# Steady growth rate in focused-electron-beam deposition

**Student:** An electron beam strikes a surface under a precursor gas, and a solid deposit grows. More electrons break more molecules, so why isn't the growth rate simply proportional to the electron flux?

**Lecturer:** Because each broken molecule has to be replaced from the gas. Let us count adsorbed molecules, starting with the quantities and their units:

- $J$ is the gas flux, in molecules per area and time, counted on the growing surface.
- $s$ is the probability that a molecule striking a vacant site sticks.
- $n_0$ is the number of adsorption sites per area, that is, the density of a full monolayer.
- $n$ is the mean number of adsorbed intact molecules per area.
- $\tau$ is the mean residence time of an adsorbed molecule when the beam is off.
- $f$ is the flux of incident beam electrons, per area and time.
- $q$ is the dissociation cross-section, defined so that $qf$ is the dissociation rate of one adsorbed molecule. Dissociations by secondary electrons are thereby counted in $q$.
- $V$ is the volume of solid left by one dissociated molecule.

All of these except $n$ are positive constants.

**Student:** And the premises?

**Lecturer:** There are five.

1. The irradiated surface is flat and stays flat, and $J$ and $f$ are uniform over it.
2. Molecules adsorb in at most one layer. A molecule that strikes an occupied site returns to the gas. This is Langmuir adsorption.
3. Adsorbed molecules don't diffuse along the surface.
4. Desorption and dissociation are independent random events with constant rates per molecule.
5. Dissociation leaves the volume $V$ of solid, its volatile fragments depart at once, and the new surface again has $n_0$ sites per area.

## The balance of molecules

**Student:** I object to the fifth premise. The solid fragment stays where the molecule was. Shouldn't it block the site?

**Lecturer:** It would if the fragment still counted as an adsorbate. Here it becomes part of the solid, and the premise places a fresh vacant site on top of it. Dissociation therefore lowers $n$ by one molecule and leaves $n_0$ unchanged.

Now the gain. A fraction $n/n_0$ of the sites is occupied, so a fraction $1-n/n_0$ of the arriving molecules meets a vacant site. Of these a fraction $s$ sticks:

$$\text{gain}=sJ\left(1-\frac{n}{n_0}\right).$$

**Student:** For the loss by desorption you will write $n/\tau$. Why is the rate the reciprocal of the mean time?

**Lecturer:** With a constant desorption rate $r$, the probability of still being adsorbed after a time $t$ is $e^{-rt}$. The residence times then have the probability density $re^{-rt}$, and their mean is

$$\int_0^\infty t\,r e^{-rt}\,dt=\frac1r .$$

Setting this equal to $\tau$ gives $r=1/\tau$. Dissociation removes $qfn$ molecules per area and time by the definition of $q$. Without diffusion there is no further term, so

$$\frac{dn}{dt}=sJ\left(1-\frac{n}{n_0}\right)-\frac{n}{\tau}-qfn .$$

Collecting the terms proportional to $n$ gives

$$\frac{dn}{dt}=sJ-kn,\qquad k=\frac{sJ}{n_0}+\frac1\tau+qf .$$

## The steady state

**Student:** You are about to set the derivative to zero. What tells you that the surface ever gets there?

**Lecturer:** The equation itself. Its stationary value is

$$n_\infty=\frac{sJ}{k}=\frac{sJ}{sJ/n_0+1/\tau+qf}.$$

Write $u=n-n_\infty$. Since $sJ=kn_\infty$, the balance becomes $du/dt=-ku$, with the solution $u(t)=u(0)e^{-kt}$. Hence

$$n(t)=n_\infty+\left[n(0)-n_\infty\right]e^{-kt}.$$

Because $k>0$, every starting coverage relaxes to $n_\infty$, with the time constant $1/k$.

**Student:** That is a density of molecules. I asked for a growth rate.

**Lecturer:** Take an area $A$ of the surface. During $dt$, $qfnA\,dt$ molecules dissociate there, and they leave the volume $VqfnA\,dt$. On a flat surface this volume equals $A\,dh$, where $h$ is the deposit height. Dividing by $A\,dt$ gives $dh/dt=Vqfn$. In the steady state the growth rate $G$ is therefore

$$\boxed{G=Vqf\,n_\infty=\frac{V\,qf\,sJ}{sJ/n_0+1/\tau+qf}}$$

The product $V\,sJ$ is a volume per area and time, hence a speed, and the remaining factor $qf/k$ is a pure number.

## Why it saturates

**Student:** The numerator contains $f$. Couldn't I still get any growth rate I like by raising the beam flux?

**Lecturer:** The denominator contains $f$ too. Divide both by $q$ and define

$$f_{1/2}=\frac1q\left(\frac{sJ}{n_0}+\frac1\tau\right).$$

Then

$$G=V\,sJ\,\frac{f}{f+f_{1/2}} .$$

The last fraction is below one for every finite $f$ and tends to one as $f\to\infty$. So $G$ approaches $V\,sJ$ from below, and at $f=f_{1/2}$ it has half that value. The slope

$$\frac{dG}{df}=V\,sJ\,\frac{f_{1/2}}{(f+f_{1/2})^2}$$

is positive, so more flux raises the rate, but by less and less.

**Student:** The ceiling contains neither $n_0$ nor $\tau$. Where did the sites and the desorption go?

**Lecturer:** Follow one arriving molecule. It has to find a vacant site and stick, and then it has to be dissociated before it desorbs. In the steady state the vacant fraction is

$$1-\frac{n_\infty}{n_0}=\frac{k-sJ/n_0}{k}=\frac{1/\tau+qf}{k}.$$

Of the two competing events, dissociation comes first with the probability $qf/(1/\tau+qf)$, the ratio of its rate to the total rate. Multiplying gives

$$V\,sJ\;\frac{1/\tau+qf}{k}\;\frac{qf}{1/\tau+qf}=V\,sJ\,\frac{qf}{k}=G .$$

As $f\to\infty$, both fractions on the left tend to one. The surface is then almost empty, and almost every molecule that sticks is converted. What remains is the supply $sJ$ times the volume $V$.

**Student:** Then let me raise the gas flux instead. Does that remove every ceiling?

**Lecturer:** It replaces one ceiling by another. At fixed $f$ and $J\to\infty$, the term $sJ/n_0$ dominates the denominator, so $G\to Vqf\,n_0$. The monolayer is full, and the beam sets the pace. The reciprocal of $G$ shows all three limitations side by side:

$$\frac1G=\frac{1}{V\,sJ}+\frac{1}{V\,n_0\,qf}+\frac{1}{V\,sJ\,qf\tau}.$$

The first term expresses the finite supply, the second the finite number of sites, and the third the loss by desorption.

## A patch on a photomask

**Student:** Let me have numbers. I want to repair a mask by depositing a missing patch from trimethyl(methylcyclopentadienyl)platinum, $\mathrm{C_9H_{16}Pt}$.

**Lecturer:** We take the molecular mass $m$ of that precursor and assume the surface parameters. The growth rate will then be that of the model. The patch is a disc, uniformly irradiated by a stationary beam.

| Quantity | Value | Status |
|---|---|---|
| molecular mass $m$ | 319.3 amu | given |
| gas temperature $T$ | 300 K | given |
| gas pressure at the patch $p$ | 0.1 Pa | given |
| beam current $I$ | 10 pA | given |
| disc diameter $d$ | 40 nm | given |
| patch height $H$ | 30 nm | given |
| sticking probability $s$ | 0.5 | assumed |
| monolayer density $n_0$ | 2 nm⁻² | assumed |
| residence time $\tau$ | 1 ms | assumed |
| cross-section $q$ | 0.02 nm² | assumed |
| volume per molecule $V$ | 0.1 nm³ | assumed |

**Student:** The table has a pressure, but the formula needs a flux.

**Lecturer:** Treat the gas at the patch as an ideal gas in thermal equilibrium. Its number density is $p/(k_BT)$, and the velocity component $v$ towards the surface has the Maxwell distribution. Summing over molecules that move towards the surface gives

$$J=\frac{p}{k_BT}\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v\,e^{-mv^2/(2k_BT)}\,dv .$$

The integral equals $k_BT/m$, so

$$J=\frac{p}{\sqrt{2\pi m k_BT}} .$$

This is 851 nm⁻² s⁻¹. The electron flux is the current divided by the elementary charge $e$ and the disc area,

$$f=\frac{4I}{\pi e d^2},$$

which is 4.97 × 10⁴ nm⁻² s⁻¹. The three rates in $k$ are then:

- $sJ/n_0$ = 213 s⁻¹
- $1/\tau$ = 1000 s⁻¹
- $qf$ = 993 s⁻¹

Their sum is $k$ = 2210 s⁻¹. The steady coverage is $n_\infty$ = 0.193 nm⁻², and the growth rate is $G$ = **19.2 nm/s**. The ceiling $V\,sJ$ is 42.6 nm/s, so the patch grows at 45.0 % of it.

**Student:** So I divide the height by the rate. But when the beam comes on, the coverage isn't yet $n_\infty$. Doesn't that spoil the dwell time?

**Lecturer:** Let us calculate the error. Suppose the gas has reached its steady coverage before the beam is switched on. With $f=0$ this is

$$n(0)=\frac{sJ}{sJ/n_0+1/\tau}.$$

Integrating $dh/dt=Vqf\,n(t)$ from $h(0)=0$ gives

$$h(t)=Gt+\frac{Vqf\,[n(0)-n_\infty]}{k}\left(1-e^{-kt}\right).$$

The bracket with the exponential is below one, so the extra height stays below $Vqf\,[n(0)-n_\infty]/k$, which is 0.00712 nm. That is less than a thousandth of $H$. The dwell time $H/G$ is 1.57 s, while the relaxation time $1/k$ is 0.453 ms.

**Student:** If I want to be faster, do I double the current or the pressure?

**Lecturer:** Keep the disc and all other parameters fixed. Doubling either one doubles the numerator of $G$ and adds the corresponding rate once more to the denominator:

$$\frac{G(2f)}{G(f)}=\frac{2k}{k+qf},\qquad \frac{G(2J)}{G(J)}=\frac{2k}{k+sJ/n_0}.$$

Doubling the current multiplies the growth rate by 1.38, and doubling the pressure multiplies it by 1.82. In this model $qf$ is larger than $sJ/n_0$, so the pressure gains more.

How far can the current alone raise the growth rate? The curves show $G$ against the beam current $I$ at 0.1 Pa and at twice that pressure, with the disc diameter fixed at 40 nm and the gas temperature and surface parameters as in the table. Each curve flattens below its own ceiling $V\,sJ$, and doubling the pressure doubles that ceiling.

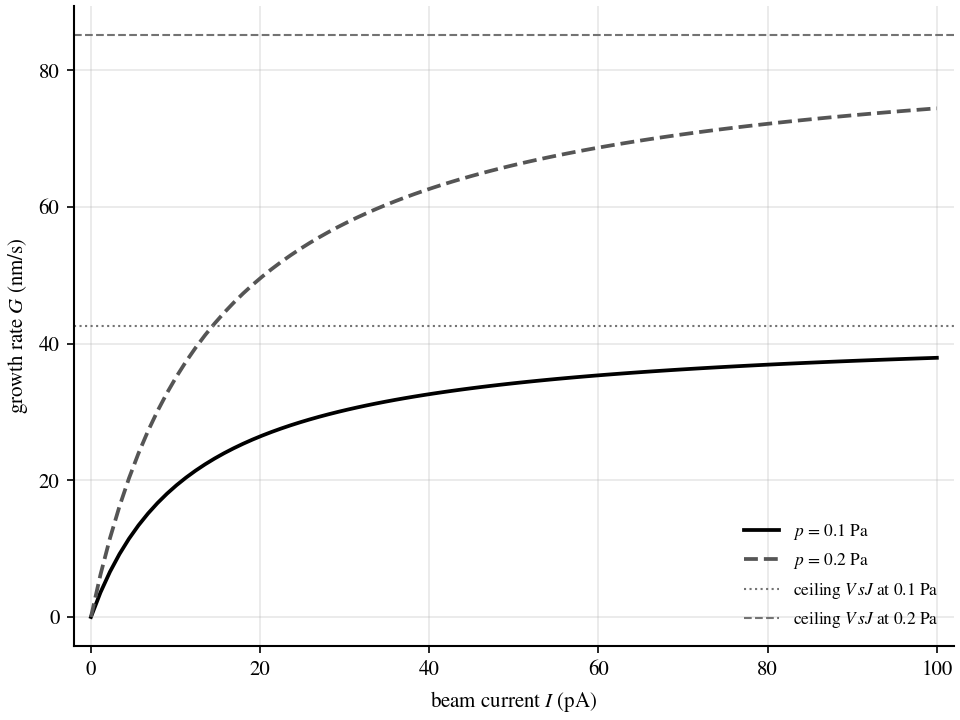

